\section*{Bond angle of bridging oxygen from the isotope shift of its antisymmetric stretch}

\subsection*{Statement}

A bridging oxygen atom in thermally grown silicon dioxide is modelled as an isolated, symmetric Si--O--Si unit. Let $M$ be the mass of each silicon atom, $m$ the mass of the oxygen atom, $\theta$ the Si--O--Si angle with $0<\theta<\pi$, and $s=\sin^2(\theta/2)$. The antisymmetric stretch has the angular frequency $\omega$ given by
\begin{equation}
\omega^2=k\left(\frac1M+\frac{2s}{m}\right),
\label{eq:freq}
\end{equation}
where $k$ is the force constant of the antisymmetric combination of the two bond lengths. Frequencies are quoted as wavenumbers $\nu=\omega/(2\pi c)$. With $\nu_{16}$ and $\nu_{18}$ for the two oxygen isotopes and $r=\nu_{16}/\nu_{18}$, the angle follows from
\begin{equation}
\sin^2\frac{\theta}{2}=\frac{m_{16}m_{18}\,(r^2-1)}{2M\,(m_{18}-r^2m_{16})}.
\label{eq:angle}
\end{equation}
The force constant has cancelled; the silicon mass has not.

The response to small changes is governed by the oxygen share
\begin{equation}
P(m)=\frac{2Ms}{m+2Ms},
\label{eq:share}
\end{equation}
which is the fraction of the bracket in (\ref{eq:freq}) contributed by the oxygen term. To first order,
\begin{equation}
\frac{d\nu}{\nu}=\frac12\frac{dk}{k}-\frac{1-P}{2}\frac{dM}{M}-\frac P2\frac{dm}{m}+\frac P2\cot\frac{\theta}{2}\,d\theta .
\label{eq:response}
\end{equation}

The premises are these: the displacements are harmonic, the two silicon atoms have equal mass, the rest of the network exerts no force on the unit, and isotopic substitution leaves the potential and the equilibrium geometry unchanged.

\subsection*{Proof of the frequency formula}

Place the oxygen atom at the origin and let the unit lie in the $xy$ plane. With $\beta=\theta/2$, the unit vectors from oxygen to the silicon atoms are $(\sin\beta,-\cos\beta)$ and $(-\sin\beta,-\cos\beta)$. Let $\Delta_1$ and $\Delta_2$ be the elongations of the two bonds, and let $\varphi$ be the change of the angle multiplied by the equilibrium bond length. A harmonic potential with the symmetry of the unit is
\begin{equation}
V=\frac f2(\Delta_1^2+\Delta_2^2)+f'\Delta_1\Delta_2+g(\Delta_1+\Delta_2)\varphi+\frac h2\varphi^2 .
\label{eq:potential}
\end{equation}

Reflection in the plane $x=0$ exchanges the silicon atoms. Modes that are even and odd under this reflection do not mix. An odd displacement has the form $(x_0,0)$ for oxygen and $(x_1,y_1)$, $(x_1,-y_1)$ for the silicon atoms. Projection on the bonds gives $\Delta_1=\Delta$ and $\Delta_2=-\Delta$, where
\begin{equation}
\Delta=(x_1-x_0)\sin\beta-y_1\cos\beta .
\label{eq:delta}
\end{equation}
The angle is unchanged to first order, so $\varphi=0$. The potential reduces to $V=k\Delta^2$ with $k=f-f'$. Bending and stretch--bend terms therefore drop out of this mode.

The kinetic energy is $M(\dot x_1^2+\dot y_1^2)+m\dot x_0^2/2$. The equations of motion are
\begin{equation}
\ddot x_1=-\frac kM\Delta\sin\beta,\qquad
\ddot y_1=\frac kM\Delta\cos\beta,\qquad
\ddot x_0=\frac{2k}{m}\Delta\sin\beta .
\label{eq:motion}
\end{equation}
Differentiating (\ref{eq:delta}) twice and inserting (\ref{eq:motion}) yields
\begin{equation}
\ddot\Delta=-k\left(\frac{\sin^2\beta+\cos^2\beta}{M}+\frac{2\sin^2\beta}{m}\right)\Delta .
\end{equation}
Since $\sin^2\beta+\cos^2\beta=1$, this is an oscillation with the frequency (\ref{eq:freq}). The odd space has three coordinates, of which translation along $x$ and rotation in the plane take two, so one vibration remains.

\subsection*{Proof of the angle formula and the response}

Dividing (\ref{eq:freq}) for oxygen-16 by the same equation for oxygen-18 gives
\begin{equation}
r^2=\frac{m_{18}}{m_{16}}\,\frac{m_{16}+2Ms}{m_{18}+2Ms}.
\label{eq:ratio}
\end{equation}
Multiplication by both denominators and collection of the terms in $s$ gives (\ref{eq:angle}). Logarithmic differentiation of (\ref{eq:freq}) gives (\ref{eq:response}), because $d\ln s/d\theta=\cot(\theta/2)$. Applied to both isotopes and subtracted, it gives
\begin{equation}
\frac{d\ln r}{d\theta}=\frac{M(m_{18}-m_{16})\sin\theta}{2(m_{16}+2Ms)(m_{18}+2Ms)} .
\label{eq:slope}
\end{equation}
The right side is positive for $0<\theta<\pi$. Each ratio between 1 and the value of (\ref{eq:ratio}) at $s=1$ therefore belongs to one angle.

Equation (\ref{eq:ratio}) contains $M$ and $s$ as the product $Ms$ alone. If the true silicon mass is $M'$ but the analysis uses $M$, the apparent angle $\theta_{\rm app}$ obeys
\begin{equation}
\sin^2\frac{\theta_{\rm app}}2=\frac{M'}{M}\sin^2\frac\theta2,
\label{eq:apparent}
\end{equation}
provided that the right side does not exceed 1.

\subsection*{Question of response}

Two oxides are grown on silicon-28, one in oxygen-16 and one in oxygen-18. The readings assigned to the model unit are $\nu_{16}=$ 1080~cm$^{-1}$ and $\nu_{18}=$ 1033.3~cm$^{-1}$. The masses are 27.977~amu for silicon-28, 15.995~amu for oxygen-16 and 17.999~amu for oxygen-18. How do the frequency $\nu_{16}$, the splitting $\delta=\nu_{16}-\nu_{18}$, the ratio $r$ and the inferred angle respond when one of the following is changed and the other parameters are held?

\begin{enumerate}
\item The angle is narrowed by 10$^\circ$.
\item Both silicon atoms are replaced by silicon-30, of mass 29.974~amu.
\item The force constant is multiplied by 1.05.
\item Oxygen-17, of mass 16.999~amu, takes the place of oxygen-18.
\item The reading of $\nu_{18}$ is raised by 0.2~cm$^{-1}$, with $\nu_{16}$ kept.
\end{enumerate}

\textbf{Reference state.} The ratio is $r=$ 1.04520. Equation (\ref{eq:angle}) gives $\theta=$ 144.1$^\circ$, and (\ref{eq:freq}) then gives $k=$ 462~N/m. The splitting is 46.70~cm$^{-1}$, and the oxygen share for oxygen-16 is $P=$ 0.760.

\subsection*{Prediction by reasoning}

\textbf{1. Narrower angle.} The oxygen term in (\ref{eq:freq}) shrinks with $s$, so $\nu_{16}$ falls. By (\ref{eq:slope}) the ratio falls too. Since $\delta=\nu_{16}(1-1/r)$, both changes reduce the splitting. The last term of (\ref{eq:response}) estimates the change of $\nu_{16}$ as -23.2~cm$^{-1}$.

\textbf{2. Heavier silicon.} The term $1/M$ shrinks, so $\nu_{16}$ falls. The silicon share $1-P$ sets the size, and (\ref{eq:response}) estimates -9.3~cm$^{-1}$. The ratio rises, because (\ref{eq:ratio}) increases with $Ms$. The splitting rises as well: in
\begin{equation}
\delta=\frac{\nu_{16}^2-\nu_{18}^2}{\nu_{16}+\nu_{18}}
\end{equation}
the numerator does not contain $M$, while the denominator decreases. An analysis that retains the mass of silicon-28 will report too wide an angle, by (\ref{eq:apparent}).

\textbf{3. Stiffer bonds.} Both frequencies rise by the same factor, the square root of the factor applied to $k$. The splitting rises by this factor too. The ratio and the inferred angle stay put. The first-order estimate for $\nu_{16}$ is 27.0~cm$^{-1}$, with a positive sign.

\textbf{4. Oxygen-17 as partner.} The new splitting $\delta_{17}=\nu_{16}-\nu_{17}$ is smaller than $\delta$, because the mass step is smaller. It is nevertheless larger than $\delta/2$. To see this, write $\omega/\sqrt k=\sqrt{G}$ with $G=1/M+2s/m$. Then
\begin{equation}
\frac{d^2\sqrt G}{dm^2}=\frac{2s\,(4m/M+6s)}{4m^4G^{3/2}}>0 .
\label{eq:convex}
\end{equation}
The frequency is thus a falling, convex function of $m$, and its mean drop per unit mass is larger over the first part of the step than over the whole. Oxygen-17 covers the fraction 0.5010 of the mass step from oxygen-16 to oxygen-18, which is more than one half. The estimate from (\ref{eq:response}) is $\delta_{17}\approx$ 25.8~cm$^{-1}$.

\textbf{5. Higher reading for oxygen-18.} The ratio falls, so the inferred angle narrows. Dividing the relative change of the reading by (\ref{eq:slope}) estimates the change of the angle as -3.08$^\circ$.

\subsection*{Calculation}

For changes 1 to 3 the finite response follows by inserting the changed parameter in (\ref{eq:freq}) for each isotope. Here $\Delta\nu_{16}$ is the new value minus the reference value.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & $\Delta\nu_{16}$ (cm$^{-1}$) & $\delta$ (cm$^{-1}$) & $r$\\
\hline
Reference & 0 & 46.70 & 1.04520\\
1. Narrower angle & -26.2 & 44.83 & 1.04443\\
2. Silicon-30 & -8.7 & 47.10 & 1.04598\\
3. Larger $k$ & 26.7 & 47.85 & 1.04520\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in every row. Changes 1 and 2 both lower $\nu_{16}$ but move $r$ in opposite directions, so the ratio distinguishes them.

For change 2, equation (\ref{eq:apparent}) gives the angle reported when the mass of silicon-28 is retained:
\begin{equation}
\theta_{\rm app}=2\arcsin\sqrt{\frac{M_{30}}{M_{28}}\,s}.
\end{equation}
Its value is 159.9$^\circ$, against the true 144.1$^\circ$. With the mass of silicon-30 inserted, (\ref{eq:angle}) returns the true angle.

The step from the true to the apparent angle can be followed in a plot of the ratio $r$ from (\ref{eq:ratio}) against $\theta$ for the two silicon masses, with oxygen-16 and oxygen-18 as the isotope pair. The horizontal line at $r=$ 1.04598 meets the silicon-30 curve at the true angle of 144.1$^\circ$, but the silicon-28 curve only at 159.9$^\circ$. Both curves flatten towards the straight unit, so there a small change in the ratio shifts the inferred angle strongly.

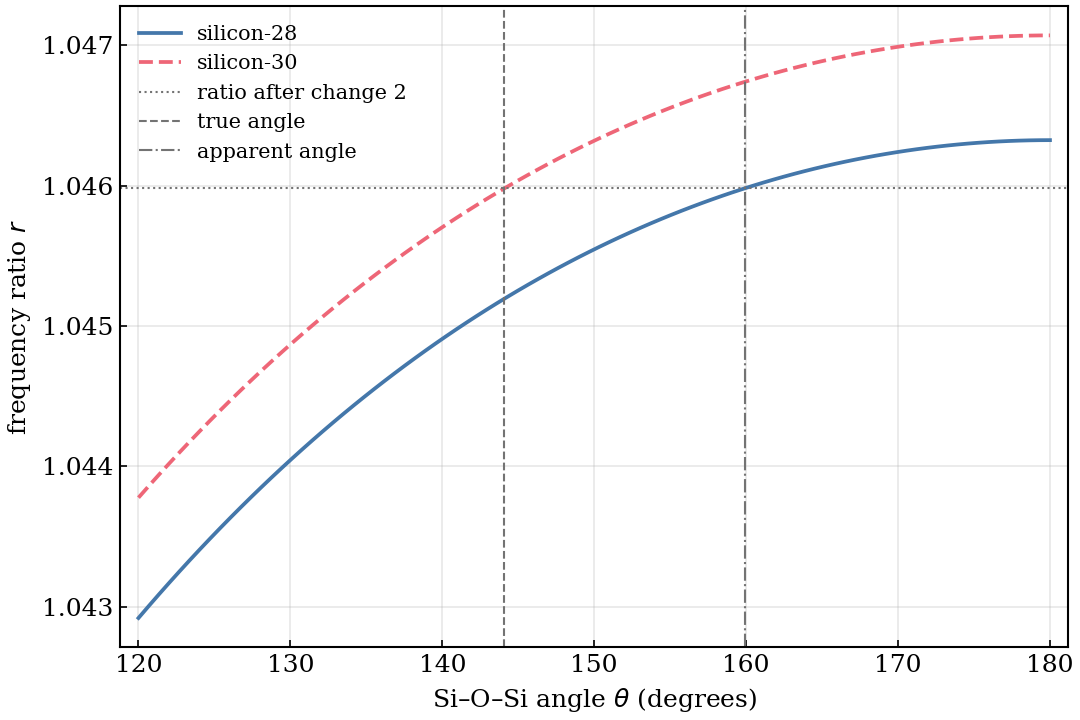

For change 4, equation (\ref{eq:freq}) gives $\nu_{17}=$ 1055.5~cm$^{-1}$ and $\delta_{17}=$ 24.52~cm$^{-1}$. Half of the original splitting is 23.35~cm$^{-1}$, which is smaller, as (\ref{eq:convex}) requires. The angle has not changed; the oxygen-17 mass must replace $m_{18}$ in (\ref{eq:angle}) to recover it.

For change 5, equation (\ref{eq:angle}) with the raised reading gives $\theta=$ 141.1$^\circ$, a change of -2.94$^\circ$. A lowered reading widens the angle until $s=1$. With $\nu_{16}$ kept, that limit lies at
\begin{equation}
\nu_{18}^{\min}=\nu_{16}\sqrt{\frac{1/M+2/m_{18}}{1/M+2/m_{16}}},
\end{equation}
which is 1032.2~cm$^{-1}$. A reading below this value corresponds to no angle of the isolated unit.

\subsection*{Answer}

Narrowing the angle lowers the frequency, the splitting and the ratio. Heavier silicon lowers the frequency but raises the splitting and the ratio. Stiffer bonds raise the frequency and the splitting and leave the ratio and the angle unchanged. Oxygen-17 in place of oxygen-18 reduces the splitting to somewhat more than half. A higher oxygen-18 reading narrows the inferred angle. These sizes belong to the isolated unit with the assigned readings.